# Saturation of the chlorine dose when each Cl₂ molecule needs two free sites

The fraction of surface sites left unmodified after a chlorine dose can fall exponentially or as the inverse of dose time. The difference depends on how free sites are paired. The model below treats Cl₂ dissociating on Si(100) dimers and follows both cases.

## Model and conventions

Each dimer offers two sites, and each site binds one Cl atom. Let $N_s$ be the number of sites per area, $\theta$ the occupied fraction and $f=1-\theta$ the free fraction. A molecule arriving at a dimer can dissociate if both sites are free, and then does so with probability $s_0$. Bound atoms do not desorb during the dose.

Every dose starts at $\theta=0$. The removal step clears all chlorine and removes silicon in proportion to $\theta$. With EPC the etch per cycle and EPC$_{\rm sat}$ its value at $\theta=1$,

$$\frac{\mathrm{EPC}}{\mathrm{EPC_{sat}}}=\theta .$$

For an ideal gas at pressure $p$ and temperature $T$, with molecular mass $m$, the flux onto the surface is $\Phi=p/\sqrt{2\pi m k_BT}$. Each dissociation fills two sites, so the rate constant on the bare surface is

$$k=\frac{2s_0\Phi}{N_s}=\frac{2s_0\,p}{N_s\sqrt{2\pi m k_BT}} .$$

The chance that both sites of a dimer are free depends on where the atoms go after dissociation:

- **Random sites.** Between arrivals the atoms are redistributed at random over a large surface. The two occupancies are independent, both sites are free with probability $f^2$, and $d\theta/dt=k(1-\theta)^2$.
- **Fixed pairs.** Both atoms stay on the dimer that received them. A free site then has a free partner, the probability is $f$, and $d\theta/dt=k(1-\theta)$, the Langmuir form.

Needing two sites therefore does not by itself give second-order kinetics. In this model the random placement does.

## Dimensional analysis

The quantities $t$, $\Phi$ and $N_s$ form one dimensionless group, $\Phi t/N_s$, and $s_0$ is already dimensionless. The rate equations combine these into a single variable, the scaled dose

$$\tau=kt=\frac{2s_0\Phi t}{N_s}.$$

For random sites, $df/d\tau=-f^2$, so $d(1/f)/d\tau=1$. With $f(0)=1$ this gives $1/f=1+\tau$, and

$$\theta=\frac{\tau}{1+\tau}.$$

For fixed pairs, $df/d\tau=-f$ gives $\theta=1-e^{-\tau}$.

## Small and large dose

**Small dose, $\tau\ll1$.** Expanding both solutions gives

$$\theta_{\rm random}=\tau-\tau^2+\dots,\qquad \theta_{\rm fixed}=\tau-\tfrac12\tau^2+\dots$$

The initial slopes agree. The first correction is twice as large for random sites, because $f^2$ initially falls twice as fast as $f$.

**Large dose, $\tau\gg1$.** The free fractions are

$$f_{\rm random}=\frac1\tau-\frac1{\tau^2}+\dots,\qquad f_{\rm fixed}=e^{-\tau}.$$

**Crossover.** The limiting forms $\theta=\tau$ and $\theta=1$ meet at $\tau=1$, where random sites give $\theta=1/2$. The linear law $\theta\approx\tau$ exceeds the random-site solution by the relative amount $\tau$. The tail law $f\approx1/\tau$ exceeds it by the relative amount $1/\tau$. For a tolerance of 10 percent, the linear law therefore serves up to $\tau=$ 0.1, and the tail law from $\tau=$ 10 upward.

## Scaling with each process parameter

Since $\tau\propto s_0\,p\,t\,N_s^{-1}T^{-1/2}$, each parameter has its own crossover at $\tau=1$, with the others held fixed. Here $s_0$ is taken as independent of $p$ and $T$.

The numerical example uses $p=$ 0.01 Pa, $T=$ 300 K, $m=$ 70.9 amu and a dose time of 0.1 s. The model parameters $s_0=$ 0.2 and $N_s=$ 7 × 10¹⁴ cm⁻² are assumed. They give $k=$ 10.3 s⁻¹ and $\tau=$ 1.03 for this dose. These numbers, and those that follow from them, belong to the model.

| Parameter | $\theta$ at small $\tau$ | $f_{\rm random}$ at large $\tau$ | Value at $\tau=1$ |
|---|---|---|---|
| Dose time $t$ | $\propto t$ | $\propto 1/t$ | 0.0969 s |
| Pressure $p$ | $\propto p$ | $\propto 1/p$ | 0.00969 Pa |
| Probability $s_0$ | $\propto s_0$ | $\propto 1/s_0$ | 0.194 |
| Site density $N_s$ | $\propto 1/N_s$ | $\propto N_s$ | 7.23 × 10¹⁴ cm⁻² |
| Gas temperature $T$ | $\propto T^{-1/2}$ | $\propto T^{1/2}$ | 320 K |

Small $t$, $p$ or $s_0$ means small $\tau$. For $N_s$ and $T$ the order is reversed: their small values lie in the large-dose regime. The leading corrections follow by inserting $\tau$ into the expansions above. For random sites they reduce $\theta$ by the relative amount $\tau$ at small dose, and $f$ by the relative amount $1/\tau$ at large dose.

## Dose needed for a target

Let $\varepsilon$ be the unmodified fraction allowed at the end of the dose, with $0<\varepsilon<1$. Setting $f=\varepsilon$ gives

$$\tau_{\rm random}=\frac1\varepsilon-1,\qquad \tau_{\rm fixed}=\ln\frac1\varepsilon .$$

The price of random placement, at equal $k$, is the ratio

$$R(\varepsilon)=\frac{1/\varepsilon-1}{\ln(1/\varepsilon)} .$$

**Loose target, $\varepsilon\to1$.** With $\delta=1-\varepsilon$, the two doses are $\delta+\delta^2+\dots$ and $\delta+\delta^2/2+\dots$. Hence $R=1+\delta/2+\dots$, and the two pairing rules require the same dose to leading order.

**Tight target, $\varepsilon\to0$.** Factoring out the leading term gives

$$R=\frac{1}{\varepsilon\ln(1/\varepsilon)}\,(1-\varepsilon),$$

so the correction is the relative amount $-\varepsilon$. Reducing the target from $\varepsilon$ to $\varepsilon/10$ adds $9/\varepsilon$ to the scaled dose for random sites. For fixed pairs it adds $\ln10$.

The two required doses nearly coincide for a loose target and separate as $\varepsilon$ falls, reaching $\tau=$ 999 for random sites and 6.91 for fixed pairs at $\varepsilon=$ 0.001. Plotted is the scaled dose $\tau$ at which the free fraction has dropped to $\varepsilon$, with both axes logarithmic, so the vertical distance between the curves represents the ratio $R$.

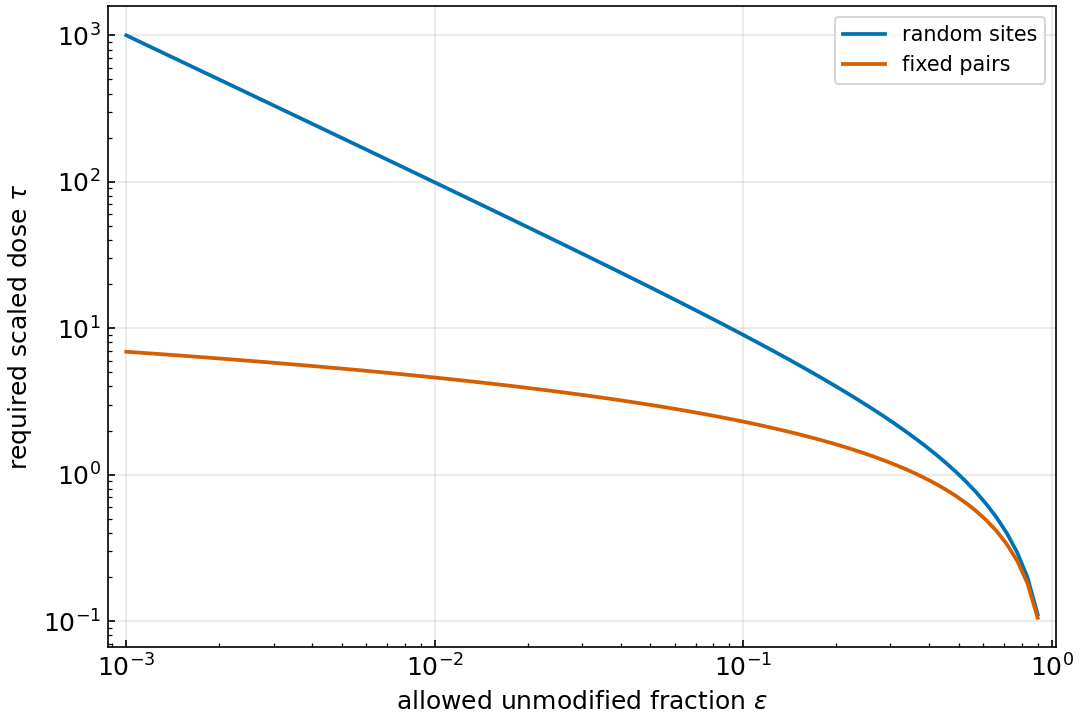

**Crossover.** Put $x=1/\varepsilon$, so $R=(x-1)/\ln x$. Its derivative has the sign of $\ln x-1+1/x$, which is positive for $x>1$. The ratio therefore grows steadily as the target tightens. Taking $R=2$ as the crossover criterion gives $\varepsilon=$ 0.285.

For the example conditions the required dose times are:

| Target $\varepsilon$ | Random sites (s) | Fixed pairs (s) | Ratio $R$ |
|---|---|---|---|
| 0.5 | 0.0969 | 0.0671 | 1.44 |
| 0.1 | 0.872 | 0.223 | 3.91 |
| 0.01 | 9.59 | 0.446 | 21.5 |
| 0.001 | 96.8 | 0.669 | 145 |

Time and pressure enter as the product $pt$. To reach $\varepsilon=$ 0.01 with random sites within 0.1 s, the pressure must rise to 0.959 Pa.

## Sensitivity to a nonuniform flux

A small relative change in $k$, for instance from a flux variation across the wafer, changes the coverage by $d\theta=S\,d\ln k$, with $S=\tau\,d\theta/d\tau$. For random sites,

$$S_{\rm random}=\frac{\tau}{(1+\tau)^2}=\varepsilon(1-\varepsilon).$$

This behaves as $\tau-2\tau^2$ at small dose and as $1/\tau-2/\tau^2$ at large dose. Its maximum, $1/4$, lies at the crossover $\tau=1$. For fixed pairs, $S_{\rm fixed}=\tau e^{-\tau}=\varepsilon\ln(1/\varepsilon)$.

At the same target, the ratio is

$$\frac{S_{\rm fixed}}{S_{\rm random}}=\frac{\ln(1/\varepsilon)}{1-\varepsilon}>1 ,$$

because $\ln(1/\varepsilon)>1-\varepsilon$ for $0<\varepsilon<1$. Random sites need the longer dose, but at the end of it the etch per cycle responds less to a flux error.

At $\varepsilon=$ 0.01, a flux change of 5 percent shifts the etch per cycle, to first order, by 0.0495 percent of EPC$_{\rm sat}$ for random sites and by 0.230 percent for fixed pairs.

At equal dose time the comparison changes. For large $\tau$, $S_{\rm random}$ falls as $1/\tau$ while $S_{\rm fixed}$ falls as $\tau e^{-\tau}$, so random sites then leave the larger sensitivity. A uniformity comparison must therefore state whether the target or the dose time is held fixed.